COMPOSITION DROP IN A SHRINKING SiGe BODY

The line commented on: A film oxidised on one face, a long cylinder and a sphere, of thickness or radius R shrinking at speed v, have at small vR/D the same germanium drop from surface to core once the profile has settled:

Δ = x_s − x_core = x_mean v R / (2D).

[1] At "film, cylinder, sphere"
Let r be the distance from the film's sealed far face, from the cylinder's axis or from the sphere's centre, and let d = 1, 2, 3 in that order. The volume inside r is proportional to r^d, and dividing it by the area that bounds it gives r/d. Here x is the atomic fraction of germanium, x_s its value at r = R and x_core its value at r = 0. No germanium crosses r = 0, by the seal in the film and by symmetry in the other two.

[2] At "v"
Four premises enter. Silicon and germanium atoms take equal volumes; they trade places on a lattice at rest with respect to the core; only silicon enters the oxide; and the interdiffusion coefficient D is the same at all compositions. Per unit area and time the surface sweeps a volume v, in which germanium holds the share v x_s. That germanium must diffuse inward, so at r = R

D ∂x/∂r = v x_s.

The slope is positive, and the surface is richer in germanium than the alloy just beneath it. The silicon balance agrees: the swept strip supplies v(1 − x_s), diffusion from within supplies D ∂x/∂r = v x_s, and the sum is v. Thus v is the retreat speed of the alloy surface, and it equals the volume of silicon consumed per unit area and time.

[3] At "x_mean"
This is the average over the volume. All germanium stays in the body, so x_mean R^d is constant. With dR/dt = −v it follows that

dx_mean/dt = d v x_mean / R.

At equal R, v and x_mean the wire therefore enriches at twice the film's rate and the sphere at three times that rate.

[4] At "small vR/D"
Write P = vR/D. Diffusion evens out a profile in a time of order R²/D, and in that time the surface retreats by a distance of order vR²/D = PR. A small P thus means that the profile settles while R hardly changes. The settled profile departs from x_mean by terms of order P. If P itself changes at a rate no greater than order Pv/R, as it does at constant v, these terms alter the local rate of enrichment by a relative amount of order P. To leading order every point then rises at the common rate d v x_mean/R.

[5] At the factor 1/2
The germanium that enters the region inside r must supply the rise there. Flux times area equals rate times volume, and the ratio of volume to area is r/d:

D ∂x/∂r = (d v x_mean/R)(r/d) = v x_mean r/R.

The number d has gone before any integration over r. Integrating from 0 to R gives

Δ = (v x_mean/(RD)) (R²/2) = x_mean v R/(2D).

The factor 1/2 comes from a slope that grows linearly from zero at the core to v x_mean/D at the surface. That surface slope meets the condition of comment [2] to leading order.

[6] At "the same drop"
Two effects of curvature cancel. For a given uniform rate of rise s, the step in comment [5] gives a drop sR²/(2dD), so diffusion serves a curved body more easily by the factor d. The rate itself is s = d v x_mean/R, larger by the same factor d. Their product is free of d.

[7] At the order of approximation
Let vR, and with it P, stay constant during the shrinkage. Then the diffusion equation has the solution

x = C R^(−d) exp(P r²/(2R²)),

with C constant and small enough that x_s ≤ 1. Its time derivative at fixed r is (v/R)(d + P r²/R²) x. The diffusion term is (DP/R²)(d + P r²/R²) x, which is equal to it because DP/R = v. The slope at r = R is Px/R, as the surface condition demands. Hence x_s/x_core = exp(P/2) for all three shapes, without P being small.

For the wire, averaging over the cross-section gives x_mean = x_core (2/P)(exp(P/2) − 1). Dividing the drop by this mean leaves Δ = x_mean P/2, again without P being small. For general d the expansion is

Δ = (x_mean P/2) [1 + P(2 − d)/(4(d + 2)) + terms of order P²].

The first correction is +P/12 for the film, zero for the wire and −P/20 for the sphere. Under this shrinkage law the shapes part company at that order.

[8] At "shrinking": two meanings of a smaller R
The formula compares bodies at given x_mean. For small independent changes it reads

δΔ/Δ = δx_mean/x_mean + δv/v + δR/R − δD/D.

Within one body x_mean is tied to R by x_mean ∝ R^(−d). At constant v and D its drop therefore follows Δ ∝ R^(1−d) as oxidation proceeds. The drop stays constant in the film, grows as 1/R in the wire and grows as 1/R² in the sphere. Equal drops at one moment do not imply equal histories.

[9] A question of response
A SiGe nanowire of radius 20 nm is oxidised at 900 °C. The model assumes x_mean = 0.4, v = 0.0005 nm/s and D = 0.1 nm²/s. What happens to Δ if one condition is changed and the profile is left to settle?

(a) The oxidant pressure is doubled, with v assumed proportional to pressure.
(b) The wire is replaced by a sphere of the same radius, or by a film of thickness 20 nm oxidised on one face.
(c) The wire is replaced by a sheet 20 nm thick, oxidised equally on both faces.
(d) The wire is replaced by a thinner one of radius 12 nm.
(e) The original wire is examined later, when its radius has shrunk to 16 nm.
(f) The temperature is raised to 950 °C. The model assumes Arrhenius laws with activation energies of 2 eV for v and 4 eV for D.

In (a) to (e) the temperature and D are kept. In (b) to (e) v is kept as well. The mean composition is the same in all comparisons except (e), where conservation of germanium sets it.

[10] The reference state
Here P = 0.100, and Δ = 0.4 × 0.100 / 2 = 0.0200. To find the settling time, hold the surface of the wire at rest. A deviation from x_mean that is axially symmetric and uniform along the wire is then a sum of modes J₀(λr/R) with λ > 0 and J₁(λ) = 0, each decaying with its own time constant R²/(λ²D). The smallest positive zero, λ = 3.83, gives the slowest decay, with a time constant of 272 s. In that time the real surface retreats by 0.136 nm, a small part of the radius.

[11] Answer (a): pressure
Reasoning: the surface rejects germanium twice as fast, and diffusion needs twice the slope to carry it inward. The drop rises by a factor of 2.
Calculation: Δ = 0.0400, with P = 0.200. This is the largest P among the six cases.

[12] Answer (b): shape
Reasoning: the sphere enriches faster than the wire and the film more slowly, but the ease of diffusion changes in the same proportion. The drop does not change at leading order.
Calculation: Δ = 0.0200 for both. If vR is held constant, comment [7] gives first corrections of +0.833 % for the film and −0.500 % for the sphere.

[13] Answer (c): two oxidised faces
Reasoning: by symmetry no germanium crosses the midplane, which takes the part of the sealed face. The length R in the formula is now half the thickness, so the drop from surface to midplane is halved. The total thickness shrinks at 2v, but each half shrinks at v, and v is what enters.
Calculation: R = 10 nm and Δ = 0.0100.

[14] Answer (d): a thinner wire
Reasoning: composition and surface speed are unchanged, so the surface slope is unchanged to leading order. It now builds up over a shorter radius, and the drop falls in proportion to R.
Calculation: the factor is 12/20 = 0.600, and Δ = 0.0120.

[15] Answer (e): the same wire, later
Reasoning: the shorter path lowers the drop as R, but the retained germanium raises x_mean as 1/R². The second effect wins, and the drop grows as 1/R. The sign is opposite to that in (d), although the radius is smaller in both.
Calculation: x_mean = 0.4 × (20/16)² = 0.625. The drop is Δ = 0.0250, larger than the reference by the factor 1.25. For the same shrinkage at the same constant v, a film would keep its drop, while a sphere's would grow by the factor 1.56.

Separate bodies of different R but equal x_mean are compared here with a single film, wire and sphere, each followed as it shrinks from R = 20 nm. The curves give the leading-order Δ at fixed v = 0.0005 nm/s and D = 0.1 nm²/s, with x_mean = 0.4 for all the separate bodies and at the start for the shrinking ones. Towards smaller R the drop falls among the separate bodies, but it stays constant in the shrinking film and grows in the wire and, more steeply, in the sphere.

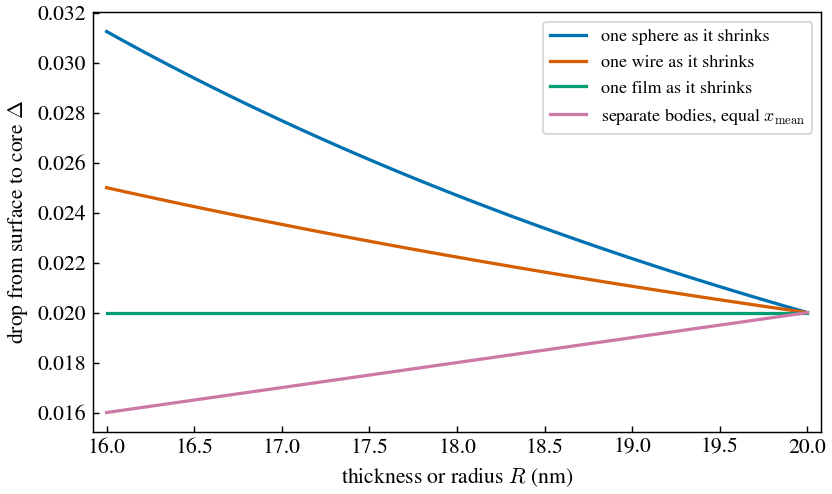

[16] Answer (f): temperature
Reasoning: heating speeds up both the rejection of germanium and its removal from the surface. The drop depends on v/D, so the difference of the activation energies decides the sign. Diffusion has the larger one here, and the drop falls even though oxidation is faster.
Calculation: with absolute temperatures T₁ before and T₂ after the change, each in kelvin the Celsius value plus 273.15,

Δ₂/Δ₁ = exp[((E_D − E_v)/k)(1/T₂ − 1/T₁)] = 0.445.

Separately, v grows by the factor 2.25 and D by the factor 5.04. The new drop is Δ = 0.00891. Restoring the reference drop at the higher temperature would take a pressure higher by the factor 2.25, with v proportional to pressure as in (a).